# Why the third frequency moment of the electron gas is finite

The figure is a log-log plot of how strongly an electron gas absorbs at frequencies far above those a single free electron can take up. There, two electrons share the energy and fly apart nearly back to back, leaving two holes behind.

The horizontal axis is the frequency $\omega$ divided by $q^2$, where $q$ is the wave number of the probe. It runs from $10$ to $10^4$ in atomic units. The vertical axis runs from $10^{-7}$ to $10^4$ and shows $\omega^4|\mathrm{Im}\,\chi|/(n^2q)$, with $\chi$ the density response and $n$ the electron density.

Three curves and one set of points are drawn:

- **A salmon solid line** lies at the top and climbs gently, from about 50 at the left edge to just above $10^3$ at the right. It keeps only the correlation between the electrons before they absorb $q$.
- **Seven blue points** sit on that line to within the width of the markers. They keep only the scattering between the electrons after absorption.
- **A yellow dashed line** starts about two decades lower, near 0.5, and sinks slowly to about 0.01. It combines both processes, but lets only one chosen electron absorb $q$.
- **A thick black line** starts just below the dashed one and dives away from it. It passes $5\times10^{-3}$ at $10^2$ and $5\times10^{-6}$ at $10^4$. It is the full result, in which either electron may absorb $q$.

Beyond $10^2$ all of them are nearly straight, so each follows a power law.

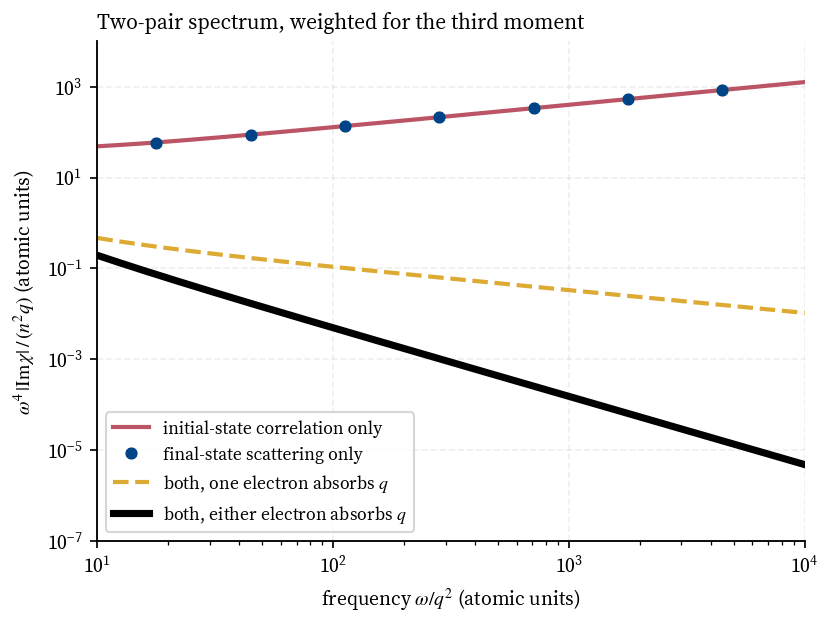

The third moment is $M_3=-(2/\pi)\int_0^\infty\omega^3\,\mathrm{Im}\,\chi\,d\omega$. Since $d\omega=\omega\,d\ln\omega$, the plotted height is proportional to the contribution from each equal step along the logarithmic axis. For a power law, the test is then simple: a falling line gives a finite high-frequency contribution, while a rising or level line gives a divergent one.

The salmon line and the blue points both fail. Between $10^2$ and $10^4$ they gain about one decade in height, a slope of $+1/2$. Either process alone would make $M_3$ infinite. Their equal heights mean equal strengths, and the low position of the other two curves shows that the amplitudes interfere destructively.

The reason appears when the probe $e^{i\mathbf q\cdot\mathbf r}$ is expanded for small $q$ compared with the outgoing momenta:

1. **The constant term** multiplies every state by a number. It cannot connect two different eigenstates, because they are orthogonal. Correcting only the initial or only the final state for the interaction spoils this orthogonality; correcting both restores it. This takes us from the salmon line to the dashed one, whose slope is $-1/2$. The moment already converges here.
2. **The linear term** is a uniform force. Acting on one electron alone, it could drive the pair apart. Acting on two electrons of equal charge and mass, it moves only their centre of mass and leaves their relative motion untouched. This takes us from the dashed line to the black one.
3. **The quadratic term** is the first to survive. It varies enough across the pair to excite the relative motion.

Each cancellation costs one factor of $q/\sqrt\omega$ in the amplitude, and hence $q^2/\omega$ in the spectrum, so each lowers the slope by one. The black line confirms the count: it loses three decades in height over two in frequency, a slope of $-3/2$.

This slope also tells how much is lost by cutting off the integral. The area beyond a cutoff, measured along $\ln\omega$, is the height at the cutoff divided by $3/2$. Read the black line at $10^3$ and take two thirds: that is everything still to come, in units of $n^2q$, before the prefactor $2/\pi$.

The protection is limited. The fifth moment carries two more powers of $\omega$, which tilt every line upward by two units of slope. The black line would then climb as steeply as the salmon one does here, and the integral would diverge. An expansion of $\chi$ in even inverse powers of frequency therefore ends with the term that contains $M_3$.

These slopes hold at lowest order in the Coulomb interaction, with the electrons initially at rest. That requires $\omega$ to be large compared with $k_F^2$ as well as $q^2$, where $k_F$ is the Fermi wave number. The second cancellation also needs a uniform background: a crystal potential could take up the recoil.